# One absorption line, two hole masses

The graph plots energy above the valence-band top, from 1.4 to 2.1 eV, against electron momentum $k$, within 1.3 nm⁻¹ either side of the valley centre. It compares two invented semiconductors, A in violet and B in yellow, modelled with parabolic bands.

Two dashed conduction bands open upwards from a shared minimum near 1.92 eV. B's is the steeper, reaching about 2.08 eV at the edges; A's reaches about 1.98 eV. Below them, two thick solid curves open downwards from a shared maximum. These are the exciton replicas: the photoemission signals of electrons bound in excitons. Here A is the steeper, falling to about 1.44 eV at the edges; B falls to about 1.55 eV. A horizontal dash-dotted line, the exciton's optical absorption energy, touches both maxima at 1.6 eV. Vertical arrows join replica to conduction band, for A at $k=-1$ nm⁻¹ and for B at $k=+1$ nm⁻¹. A's arrow sits lower, yet both are labelled 0.448 eV.

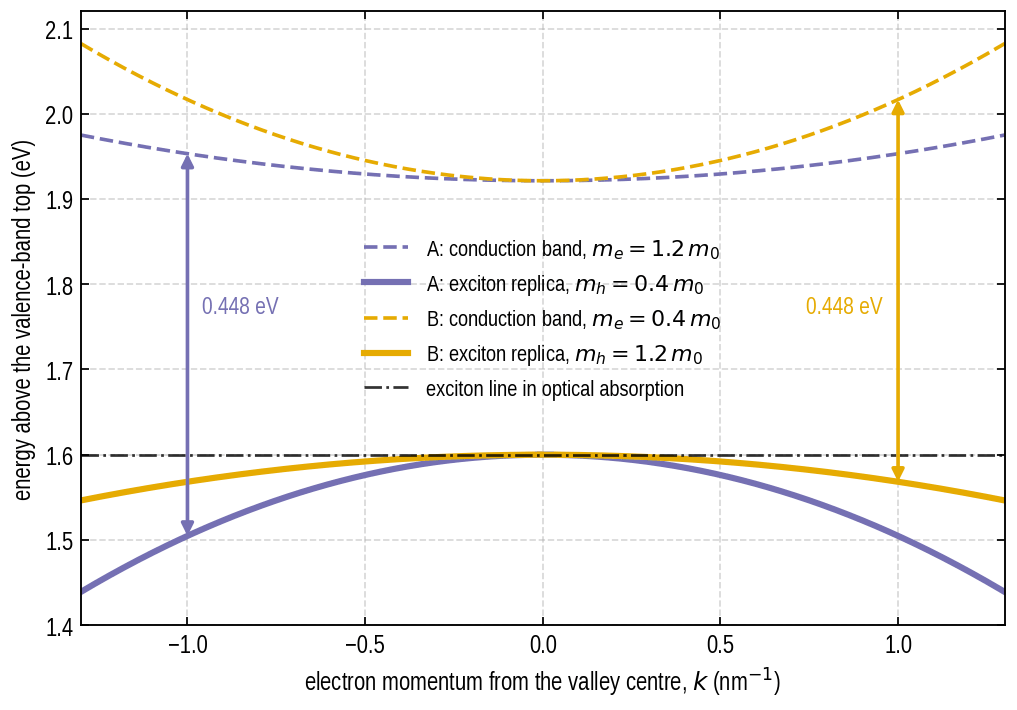

The touching point links two experiments: the photon energy absorbed to create an exciton reappears as the top of a photoemission curve. But both replicas touch the line there, so its position cannot tell A from B.

The space that opens beneath the line can. Removing the bound electron leaves a hole in the valence band at the same $k$, so the replica drops by $\hbar^2k^2/2m_h$, where $m_h$ is the hole mass. Compare the arrows' lower tips: A's is about 0.095 eV below the line, B's only about 0.032 eV. B's hole is therefore three times as heavy.

Yet the arrows are equally long. From 0.321 eV at $k=0$, the separation of replica and conduction band has grown by 0.127 eV in both materials. That growth adds the two bends, $\hbar^2k^2/2m_h$ and $\hbar^2k^2/2m_e$, so B's heavier hole must be offset by a lighter electron, of mass $m_e$. A and B have swapped masses.

This reading requires excitons nearly at rest: thermal motion can flatten the replica's mean energy or even reverse its bend.